SURFACE RECOMBINATION LINE SHAPE FOR A UNIFORM TRAP CONTINUUM

1. SETTING AND CONVENTIONS

A gated p-n junction has a Si/SiO₂ surface carrying interface traps. The junction is held at forward bias V > 0 while the gate sweeps the surface potential ψₛ. This is the direct-current current-voltage (DCIV) arrangement. Wanted: the net recombination rate R per unit area as a function of ψₛ.

Symbols:
• q > 0 is the elementary charge, k the Boltzmann constant, T the temperature, v = qV/(kT).
• ψₛ is the surface potential relative to the bulk below the gate; positive ψₛ raises the electron density at the surface.
• nₛ, pₛ are the surface densities of electrons and holes; nᵢ is the intrinsic density.
• cₙ, cₚ are the capture coefficients (volume per time), equal for all traps.
• Dit is the trap density per area and energy, independent of energy.
• E is the trap energy, Eᵢ the intrinsic level at the surface, x = (E − Eᵢ)/(kT). A degeneracy factor is absorbed into E.
• R > 0 means net recombination. The current density is J = qR.

Carriers: Boltzmann statistics hold, and the quasi-Fermi levels are flat from the bulk to the surface, separated by qV. With bulk densities n_b and p_b,
 nₛ = n_b exp(qψₛ/kT), pₛ = p_b exp(−qψₛ/kT), nₛpₛ = nᵢ² exp(v).

Traps: each holds zero or one electron, and traps do not interact. Four processes act on one trap:
 α = cₙnₛ, electron capture, fills the trap;
 β = cₚp₁, hole emission, fills the trap;
 γ = cₙn₁, electron emission, empties the trap;
 δ = cₚpₛ, hole capture, empties the trap.

Emission follows from detailed balance. In equilibrium with Fermi level E_F, a trap is filled with probability 1/(1 + exp((E − E_F)/kT)), and n = nᵢ exp((E_F − Eᵢ)/kT). Equal electron capture and emission fluxes give n₁ = nᵢ exp(x). The same step for holes gives p₁ = nᵢ exp(−x). These emission rates are kept under bias.

Scaled rates: let c = √(cₙcₚ), η = ½ ln(cₙ/cₚ) and y = x + η. Let ψₚₖ be the surface potential at which α = δ, and let u = q(ψₛ − ψₚₖ)/(kT). Since α/δ varies as exp(2qψₛ/kT), α/δ = exp(2u). Since αδ = c²nᵢ² exp(v),
 α = c nᵢ exp(v/2 + u), δ = c nᵢ exp(v/2 − u),
 γ = c nᵢ exp(y), β = c nᵢ exp(−y).

Two combinations are needed below:
 αδ − βγ = c²nᵢ² (exp(v) − 1), (1)
 α + β + γ + δ = 2c nᵢ (a + cosh y), a = exp(v/2) cosh u. (2)

For V > 0, a > 1. Hence b = arccosh(a) is real and positive, with cosh b = a and sinh b = √(a² − 1).

2. RESULT

With R₀ = √(cₙcₚ) nᵢ kT Dit,

 R = R₀ (exp(v) − 1) arccosh(a)/√(a² − 1), (3)
 a = exp(qV/(2kT)) cosh(q(ψₛ − ψₚₖ)/(kT)).

The maximum lies at ψₛ = ψₚₖ. For exp(v) → ∞ its height approaches R₀ (v/2 + ln 2) exp(v/2). The window of active trap energies at the maximum then approaches a width of qV + 2kT ln 2.

3. ROUTE A: STEADY OCCUPANCY AND TWO FERMI STEPS

Step A1. Occupancy.
Let θ be the mean occupancy of a trap. Its balance is
 dθ/dt = (α + β)(1 − θ) − (γ + δ)θ.
The steady state is
 θ = (α + β)/(α + β + γ + δ).

Step A2. Net rate of one trap.
The net flux of electrons from the conduction band is
 r = α(1 − θ) − γθ = [α(γ + δ) − γ(α + β)]/(α + β + γ + δ).
The product αγ cancels:
 r = (αδ − βγ)/(α + β + γ + δ). (4)
In the steady state the net flux of holes from the valence band, δθ − β(1 − θ), has the same value. Each net electron captured is therefore matched by a net hole, and r is the recombination rate.

Step A3. Rate against energy.
Insert (1) and (2):
 r = ½ c nᵢ (exp(v) − 1)/(a + cosh y). (5)

Step A4. Split into steps.
Let F(s) = 1/(1 + exp(s)). Then
 F(y − b) − F(y + b)
 = [exp(y + b) − exp(y − b)] / {[1 + exp(y − b)][1 + exp(y + b)]}.
The numerator is 2 exp(y) sinh b. The denominator is 1 + 2 exp(y) cosh b + exp(2y). Divide both by 2 exp(y):
 F(y − b) − F(y + b) = sinh b/(cosh y + cosh b).
Hence
 1/(a + cosh y) = [F(y − b) − F(y + b)]/sinh b. (6)
The rate against trap energy is the difference of two Fermi steps, centred at y = b and y = −b.

Step A5. Area between the steps.
Write the difference as an integral over the step position s:
 F(y − b) − F(y + b) = ∫ from −b to b of [−F′(y − s)] ds.
The integrand is positive, so the order of integration may be exchanged. For each s the integral of −F′ over all y is F(−∞) − F(∞) = 1. The area is therefore 2b, and
 ∫ dy/(a + cosh y) = 2b/sinh b over all real y. (7)

Step A6. Sum over traps.
The number of traps per area in dE is Dit dE = Dit kT dy. From (5) and (7),
 R = Dit kT · ½ c nᵢ (exp(v) − 1) · 2b/sinh b
 = R₀ (exp(v) − 1) arccosh(a)/√(a² − 1).
This is (3).

Step A7. Maximum.
The derivative of b/sinh b with respect to b is (sinh b − b cosh b)/sinh² b. It is negative because tanh b < b for b > 0. So at fixed V, R falls as a rises. There a is smallest at u = 0, which puts the maximum at ψₚₖ. At the maximum a = exp(v/2) and a² − 1 = exp(v) − 1, so
 Rₚₖ = R₀ √(exp(v) − 1) arccosh(exp(v/2)). (8)
The logarithmic form of arccosh gives
 arccosh(exp(v/2)) = v/2 + ln(1 + √(1 − exp(−v))).
For exp(v) → ∞ the last term tends to ln 2, and
 Rₚₖ → R₀ (v/2 + ln 2) exp(v/2). (9)

Step A8. Window.
At y = ±b, cosh y = a. By (2), total emission β + γ then equals total capture α + δ. Call these two energies the demarcation levels. Their separation is
 Δ = 2kT arccosh(a). (10)
At the maximum Δ → qV + 2kT ln 2 for exp(v) → ∞.

The share of R that comes from between the levels follows from (6). With the antiderivative s − ln(1 + exp(s)) of F(s), the area between y = −b and y = b is
 ln(1 + exp(2b)) + ln(1 + exp(−2b)) − 2 ln 2 = 2 ln cosh b.
Divided by the full area 2b, the share is ln(a)/arccosh(a). At the maximum it equals (v/2)/arccosh(exp(v/2)).

4. ROUTE B: COUNTING CYCLES AND A CONTOUR INTEGRAL

Step B1. One cycle of one trap.
Follow a single trap in time. It waits empty, is filled, waits full, is emptied, and starts again. With constant rates the waiting times are exponentially distributed. The mean wait is 1/(α + β) when empty and 1/(γ + δ) when full. The mean cycle time is
 τ = 1/(α + β) + 1/(γ + δ) = (α + β + γ + δ)/[(α + β)(γ + δ)].

Step B2. Outcome of a cycle.
The trap is filled by electron capture with probability α/(α + β), otherwise by hole emission. It is emptied by hole capture with probability δ/(γ + δ), otherwise by electron emission. The two choices are independent.
• Electron capture, then hole capture: one pair recombines.
• Hole emission, then electron emission: one pair is generated.
• The two mixed sequences exchange a carrier with one band and give it back: no pair is gained or lost.
The mean number of pairs lost per cycle is
 m = (αδ − βγ)/[(α + β)(γ + δ)].

Step B3. Long-time rate.
By the renewal-reward theorem the rate over a long time is m/τ. The product (α + β)(γ + δ) cancels:
 r = (αδ − βγ)/(α + β + γ + δ).
No occupancy was computed. With (1) and (2),
 r = ½ c nᵢ (exp(v) − 1)/(a + cosh y).
What remains is I = ∫ dy/(a + cosh y) over all real y.

Step B4. Contour.
Take g(z) = z/(a + cosh z) around the rectangle with corners −L, L, L + 2πi, −L + 2πi, counterclockwise. Since cosh(z + 2πi) = cosh z, the two horizontal sides together give
 ∫ from −L to L of [y − (y + 2πi)]/(a + cosh y) dy → −2πi I as L → ∞.
On the vertical sides |cosh z| ≥ sinh L and |z| ≤ L + 2π. Once sinh L > a, each contributes at most 2π(L + 2π)/(sinh L − a) in modulus. This tends to zero.

Step B5. Poles.
Inside the rectangle cosh z = −a at z = b + iπ and z = −b + iπ. Both zeros are simple. The residue of g is z/sinh z at the pole. With sinh(b + iπ) = −sinh b and sinh(−b + iπ) = sinh b, the sum is
 −(b + iπ)/sinh b + (−b + iπ)/sinh b = −2b/sinh b.
The residue theorem gives −2πi I = 2πi (−2b/sinh b), so
 I = 2b/sinh b = 2 arccosh(a)/√(a² − 1).

Step B6. Sum over traps.
 R = Dit kT · ½ c nᵢ (exp(v) − 1) · I.
This is again (3).

Step B7. Maximum.
At every fixed y the integrand 1/(a + cosh y) falls as a rises. So does I, without use of its closed form. At fixed V the maximum of R is at the smallest a, hence at u = 0. The height follows from the pole position. At u = 0, 2 cosh b = 2 exp(v/2), or
 b = v/2 + ln 2 − ln(1 + exp(−2b)).
As exp(v) → ∞, b grows without bound and the last term vanishes. With sinh b = √(exp(v) − 1), the height R₀ (exp(v) − 1) b/sinh b approaches R₀ (v/2 + ln 2) exp(v/2).

Step B8. Window.
The most active trap has y = 0, with weight 1/(a + 1). The weight is half of this where cosh y = a + 2. The full width at half height is
 Δₕ = 2kT arccosh(a + 2). (11)
For a → ∞, arccosh(a + 2) − ln(2a) → 0. At the maximum of the line a = exp(v/2), and Δₕ → qV + 2kT ln 2. The widths (10) and (11) share this limit.

5. CONSEQUENCES

Position. Let the bulk be p-type with p_b = N_A. Then n_b = nᵢ² exp(v)/N_A, and α = δ gives
 ψₚₖ = (kT/q)[ln(N_A/nᵢ) − v/2 − η]. (12)
At fixed T, N_A, nᵢ and η the line moves by −V/2 with bias.

Separation of parameters. With nᵢ and T known, the height (8) fixes the product √(cₙcₚ) Dit. With N_A known as well, the position (12) fixes the ratio cₙ/cₚ.

Slope. Define the ideality factor M by 1/M = d ln Rₚₖ/dv at fixed T. From (8),
 1/M = exp(v)/[2(exp(v) − 1)] + exp(v/2)/[2 √(exp(v) − 1) arccosh(exp(v/2))]. (13)
The first term exceeds 1/2 and the second is positive. So M < 2 for every V > 0.

Near the maximum. At fixed u and v → ∞, R/Rₚₖ → 1/cosh u. The full width at half maximum in ψₛ tends to 2 (kT/q) arccosh 2.

Wings. For exp(v) ≫ 1 and exp(2|u|) ≫ 1, 2a approaches exp(v/2 + |u|), and
 R → 2R₀ (v/2 + |u|) exp(v/2 − |u|). (14)
The factor v/2 + |u| comes from the demarcation levels, which move apart as the surface leaves ψₚₖ.

Finite gap. The energy integral ran over all y, while the traps fill the gap E_g. Take Eᵢ at midgap and let h = E_g/(2kT), with |η| < h. Outside the gap 1/(a + cosh y) < 2 exp(−|y|). The two tails add up to less than 4 exp(−h) cosh η. Relative to I, the excess counted is less than
 ε = 2 exp(−h) cosh η sinh b/b. (15)

6. NUMBERS FOR A MODEL SURFACE

Given: T = 300 K. Silicon gap: 1.12 eV at 300 K (compiled value, Wing 2021).
Assumed model parameters:
• Eᵢ at midgap and nᵢ = 10¹⁰ cm⁻³;
• cₙ = 4 × 10⁻⁸ cm³/s and cₚ = 10⁻⁸ cm³/s;
• Dit = 10¹⁰ cm⁻² eV⁻¹;
• N_A = 10¹⁷ cm⁻³.
The results below belong to this model.

As the forward bias rises, the recombination line grows by orders of magnitude and its maximum moves to lower ψₛ; on both sides of the maximum the rate falls almost exponentially. The curves show R from (3), with ψₚₖ from (12), against ψₛ at V = 0.1 V, 0.3 V and 0.5 V, with T and the model parameters held at the values above.

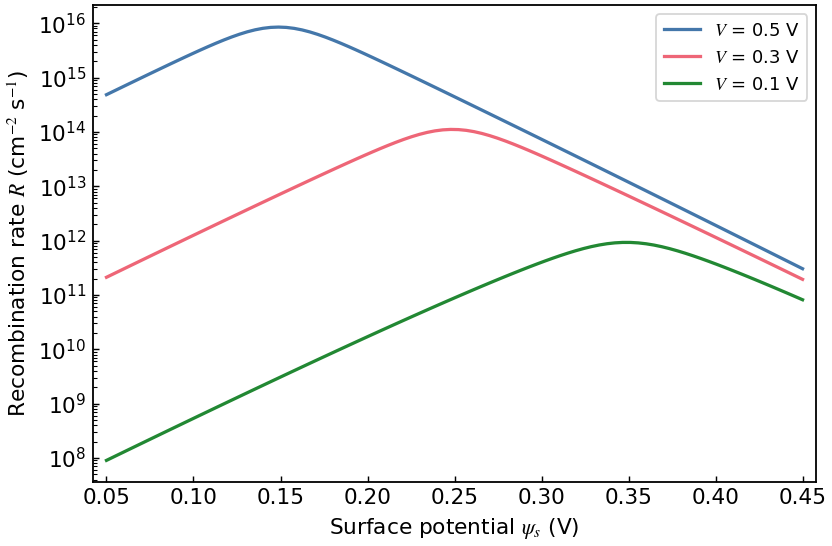

Scales: kT = 25.9 meV, η = 0.693, R₀ = 5.17 × 10¹⁰ cm⁻² s⁻¹.

Forward bias 0.1 V:
 Rₚₖ = 9.28 × 10¹¹ cm⁻² s⁻¹, M = 1.42;
 Δ = 136 meV, Δₕ = 149 meV;
 full width of the line at half maximum: 86.3 mV.

Forward bias 0.3 V:
 Rₚₖ = 1.11 × 10¹⁴ cm⁻² s⁻¹, M = 1.73;
 Δ = 336 meV, Δₕ = 336 meV;
 full width of the line at half maximum: 75.0 mV.

Forward bias 0.5 V:
 Rₚₖ = 8.49 × 10¹⁵ cm⁻² s⁻¹, M = 1.82;
 Δ = 536 meV, Δₕ = 536 meV;
 full width of the line at half maximum: 72.3 mV.

Reading the values:
• The line narrows with bias, towards the limit 2 (kT/q) arccosh 2 = 68.1 mV.
• The window exceeds qV. The excess tends to 2kT ln 2 = 35.8 meV.
• At 0.1 V the limiting height (9) lies above (8) by 1.26 percent.
• At 0.3 V the current density at the maximum is 1.78 × 10⁻⁵ A/cm², and ψₚₖ = 0.249 V.
• At 0.3 V, a share 0.893 of Rₚₖ comes from between the demarcation levels.
• At 0.3 V and ψₛ = ψₚₖ + 0.05 V, R = 3.76 × 10¹³ cm⁻² s⁻¹.
• At 0.5 V and ψₛ = ψₚₖ, the bound (15) is ε = 1.50 × 10⁻⁶.

7. WHAT EACH ROUTE ASSUMES

Both routes:
• Boltzmann statistics, and flat quasi-Fermi levels split by qV with V > 0.
• Independent traps with two charge states.
• Capture coefficients that do not depend on trap energy, surface potential or bias.
• Emission rates fixed by detailed balance and unchanged under bias.
• Uniform Dit, with the energy integral extended beyond the gap; (15) bounds the excess.

Route A:
• The mean occupancy obeys a balance linear in θ and has reached its steady state.
• Mean fluxes suffice; the distribution of waiting times does not enter.
• The split (6) makes no use of uniform Dit. For a density Dit(E) it gives
 R = [c nᵢ (exp(v) − 1)/(2 sinh b)] ∫ Dit(E) [F(y − b) − F(y + b)] dE.
 Uniformity enters at step A6, where Dit is taken out of the energy integral.

Route B:
• Each process has a constant probability per unit time, so waits are exponential and successive choices independent.
• The time average runs over many cycles, as the renewal-reward theorem requires. A steady mean occupancy is not imposed.
• The integrand continues to complex y and repeats after 2πi. This rests on the exponential emission rates.
• Uniform Dit enters at step B6, where it is taken out of the energy integral.